PERCOLATION EXPONENTS IN 6 − ε DIMENSIONS

The exponents of percolation near six dimensions follow from a cubic field theory and one loop integral. Cover the lines below each "Predict" until you have an answer.

1. PREMISES

(a) In the Fortuin–Kasteleyn representation of the q-state Potts model, a bond configuration has the weight of bond percolation times q^(number of clusters). The limit q → 1 is therefore bond percolation with bond probability p.

(b) Represent the q states by vectors e^α with q − 1 components:

Σ_α e_i^α = 0,  Σ_α e_i^α e_j^α = q δ_ij,  e^α·e^β = q δ^αβ − 1.

Two spins in one cluster agree and contribute q − 1 to the average of e·e. Spins in different clusters are independent and contribute 0. Per component, the correlation function is thus the probability that two sites are connected. Its sum over sites is the mean cluster size S, up to the normalisation of the field.

(c) The coarse-grained field φ_i has the action

H = ∫ dᵈx [ ½(∇φ)² + ½ r φ² + (g/6) d_ijk φ_i φ_j φ_k ],  d_ijk = Σ_α e_i^α e_j^α e_k^α,

with weight exp(−H), repeated indexes summed, g real and nonzero, and r a smooth function of p. The coupling g has momentum dimension (6 − d)/2 = ε/2. A quartic coupling has dimension 4 − d, negative near d = 6, and is dropped.

(d) The theory is renormalisable at d = 6: logarithmic scale derivatives, written in the renormalised coupling u, are power series with finite limits as ε → 0. We keep the lowest order. Polynomials in q are continued to q = 1.

2. TWO GROUP FACTORS

A loop with two vertices needs d_ikl d_jkl = T₂ δ_ij. Insert the definition:

Σ_αβ e_i^α e_j^β (q δ^αβ − 1)² = (q² − 2q) Σ_α e_i^α e_j^α,

because the term without δ^αβ vanishes by Σ_α e^α = 0. Hence T₂ = q²(q − 2).

A loop with three vertices needs d_ilm d_jmn d_knl = T₃ d_ijk. In the product of three factors (q δ − 1), terms with at most one δ leave a free sum over some e and vanish. The triple δ gives q³, and the three double δ's give −3q². Hence T₃ = q²(q − 3).

Predict: what signs do these factors have for percolation?

At q = 1, T₂ = −1 and T₃ = −2. Both are negative.

3. ONE LOOP, ONE INTEGRAL

The one-loop effective action is H + ½ Tr ln H″, where H″ = G⁻¹ + M, G = 1/(k² + m²) and M_ij = g d_ijk φ_k. Here m = 1/ξ is the inverse correlation length; replacing r by m² inside a loop changes higher orders in g² alone. Expand:

½ Tr ln(1 + GM) = ½ Tr GM − ¼ Tr GMGM + (1/6) Tr GMGMGM − …

The first term vanishes, since d_iik = (q − 1) Σ_α e_k^α = 0. The second changes the two-point function, the third the cubic coupling:

Γ₂(p) = p² + r − ½ g² T₂ I(p),  I(p) = ∫ₖ 1/{(k² + m²)[(k + p)² + m²]},
Γ₃ = g C d_ijk,  C = 1 + g² T₃ J,  J = ∫ₖ 1/(k² + m²)³.

In these loop formulas p is a momentum, ∫ₖ means ∫ dᵈk/(2π)ᵈ, and Γ₃ is taken at zero momentum.

We need the p² coefficient of I. Put D = k² + m², expand 1/(D + 2k·p + p²) to order p², and average over angles with ⟨(k·p)²⟩ = k²p²/d:

coefficient = ∫ₖ [ −1/D³ + (4/d) k²/D⁴ ].

For d < 6, integration by parts gives ∫ₖ k²/D⁴ = (d/6) J. The coefficient is −J + (2/3)J = −J/3.

Predict: how does I(0) respond to r?

To this order dm²/dr = 1, so dI(0)/dr = −2J. The cutoff-dependent value of I(0) itself shifts the threshold r_c. Define A as the p² coefficient of Γ₂, and B = dΓ₂(0)/dr. Then

A = 1 + T₂ g² J/6,  B = 1 + T₂ g² J,  C = 1 + T₃ g² J.

By dimensions J ∝ m^(−ε). Set w = ε g² J, which stays finite as d → 6, because εJ = −m dJ/dm = 6m² ∫ₖ 1/D⁴ → 1/(4π)³.

4. THE FLOW

Rescaling φ so that the p² coefficient becomes 1 divides Γ₃ by A^(3/2). The dimensionless renormalised coupling is therefore u = w C²/A³.

Let l = ln(m₀/m), with m₀ a fixed reference, so l grows towards the threshold. At fixed g, dw/dl = εw. Since ln u = ln w + (2T₃ − T₂/2) w/ε + …, we get

du/dl = εu + (2T₃ − T₂/2) u² = εu − (7/2) u².

Likewise, replacing w by u at lowest order,

d ln A/dl = T₂u/6 = −u/6,  d ln B/dl = T₂u = −u.

Predict: where does u go for small ε > 0?

The nonzero fixed point is u* = 2ε/7. The slope of the flow there is ε − 7u* = −ε, so it attracts. It is positive, as a real g requires.

5. THE EXPONENTS

Define ξ by Γ₂(p) = A(m² + p² + …). Then 1/S = Γ₂(0) = A m². With S ~ ξ^(2−η), A must vary as m^(−η), so d ln A/dl = η. At the fixed point

η = −u*/6 = −ε/21.

Let t = r − r_c, proportional to p_c − p near the threshold, where p is again the bond probability. By the definition of B, d(1/S)/dt = B, and B ~ m^(u*). Integrating d(A m²)/B from the threshold gives t ~ m^(2−η−u*). Since ξ ~ t^(−ν),

1/ν = 2 − η − u* = 2 + ε/21 − 6ε/21 = 2 − 5ε/21.

Then S ~ t^(−γ) gives, to first order in ε,

γ = ν(2 − η) = (1 + 5ε/42)(1 + ε/42) = 1 + ε/7.

For the other two exponents, take ε > 0 and add the scaling premise that at threshold a region of size L holds a number of order one of clusters of that size, each with mass M ~ L^(d_f), and that they dominate the mean cluster size. A site belongs to one with probability ~ M/Lᵈ.

Predict: which equation fixes d_f?

The mean number of sites connected to the origin within L scales as L^(2−η). It also scales as (M/Lᵈ)·M. So 2d_f − d = 2 − η, and

d_f = (d + 2 − η)/2 = (8 − ε + ε/21)/2 = 4 − 10ε/21.

Above the threshold, assume the same ν and set L = ξ. The probability of belonging to the infinite cluster scales as ξ^(d_f−d) ~ |t|^β, so

β = ν(d − d_f) = ½(1 + 5ε/42)(2 − 11ε/21) = 1 − ε/7.

Result, to first order in ε = 6 − d:

η = −ε/21
1/ν = 2 − 5ε/21
β = 1 − ε/7
γ = 1 + ε/7
d_f = 4 − 10ε/21

6. EXACTLY SIX DIMENSIONS

Predict: at ε = 0 the linear term of the flow is gone. Does u decay exponentially in l?

No. The equation du/dl = −(7/2)u² has the solution

u(l) = u₀/X,  X = 1 + (7/2) u₀ l.

The coupling is marginal and falls as 1/l. Since ∫₀ˡ u dl′ = (2/7) ln X, the flows of A and B integrate to

A = X^(−1/21),  B = X^(−2/7),

where φ and t are rescaled so that A = B = 1 at l = 0. With lengths in units of 1/m₀, m = e^(−l) and

S = 1/(A m²) = e^(2l) X^(1/21).

From dt = d(A m²)/B,

t = ∫ from l to ∞ of (2 + u/6) X^(5/21) e^(−2l′) dl′,

with u and X taken at l′. Put l′ = l + s. For fixed s, X(l + s)/X(l) → 1 and u → 0 as l → ∞, while e^(−2s) makes the integral converge. Therefore t → e^(−2l) X^(5/21). To leading order l = ½ ln(1/t), so

ξ ~ t^(−1/2) |ln t|^(5/42),  S ~ t^(−1) |ln t|^(2/7).

The local exponent γ_loc = −d ln S/d ln t follows from d(1/S)/dt = B:

γ_loc = t B S,  and hence  S t = γ_loc X^(2/7).

7. NUMERICAL ILLUSTRATION AT d = 6

Take a model system with an assumed starting coupling u₀ = 0.3, and approach the threshold until ξ has grown by a factor of 1000. All values are those of the one-loop flow, in the units of section 6.

Predict: at u₀ = 0 the formulas give S t = 1. Will the product now be larger or smaller?

Step 1. l = ln 1000 = 6.91, so X = 8.25 and the coupling has fallen to u = 0.0363.

Step 2. The integral gives the distance from threshold, t = 1.68 × 10⁻⁶.

Step 3. The mean cluster size is S = 1.11 × 10⁶.

Step 4. The product is S t = 1.86, larger than 1. It factors into the logarithmic part X^(2/7) = 1.83 and the local exponent γ_loc = 1.017.

At the same t, the marginal coupling thus multiplies the mean cluster size by 1.86 relative to the law S = 1/t.

Does the excess over S = 1/t die out closer to the threshold? The plot shows S t and its two factors against the growth factor of ξ, with u₀ = 0.3 held fixed. The local exponent falls back towards 1, but the logarithmic part keeps growing and carries the product with it.

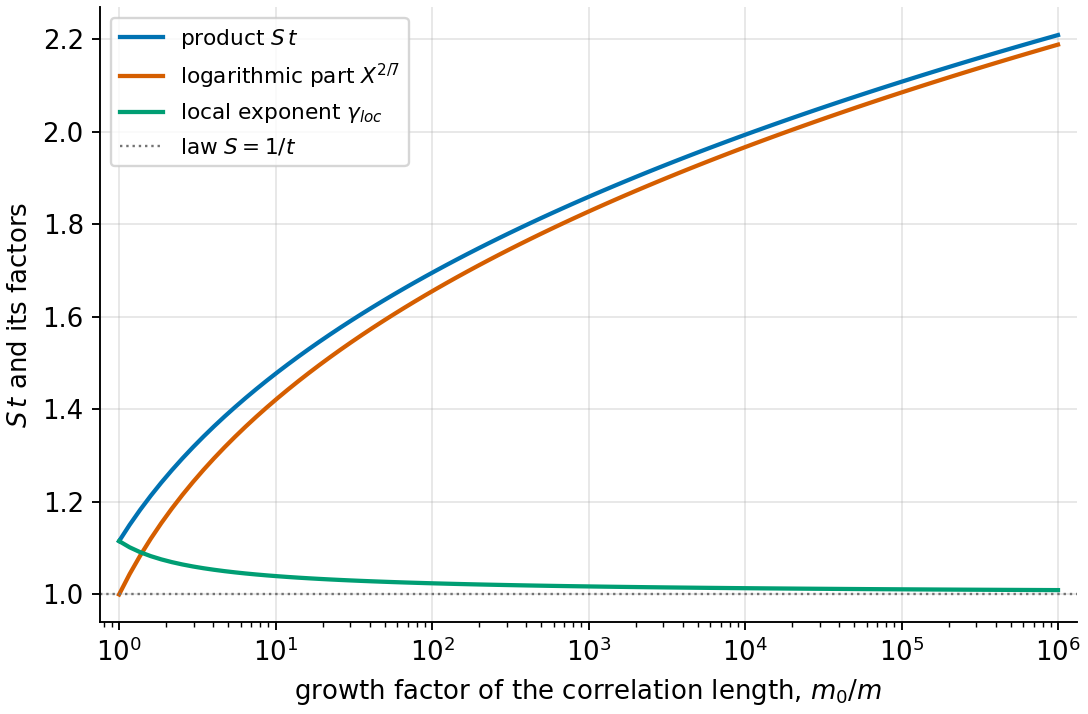

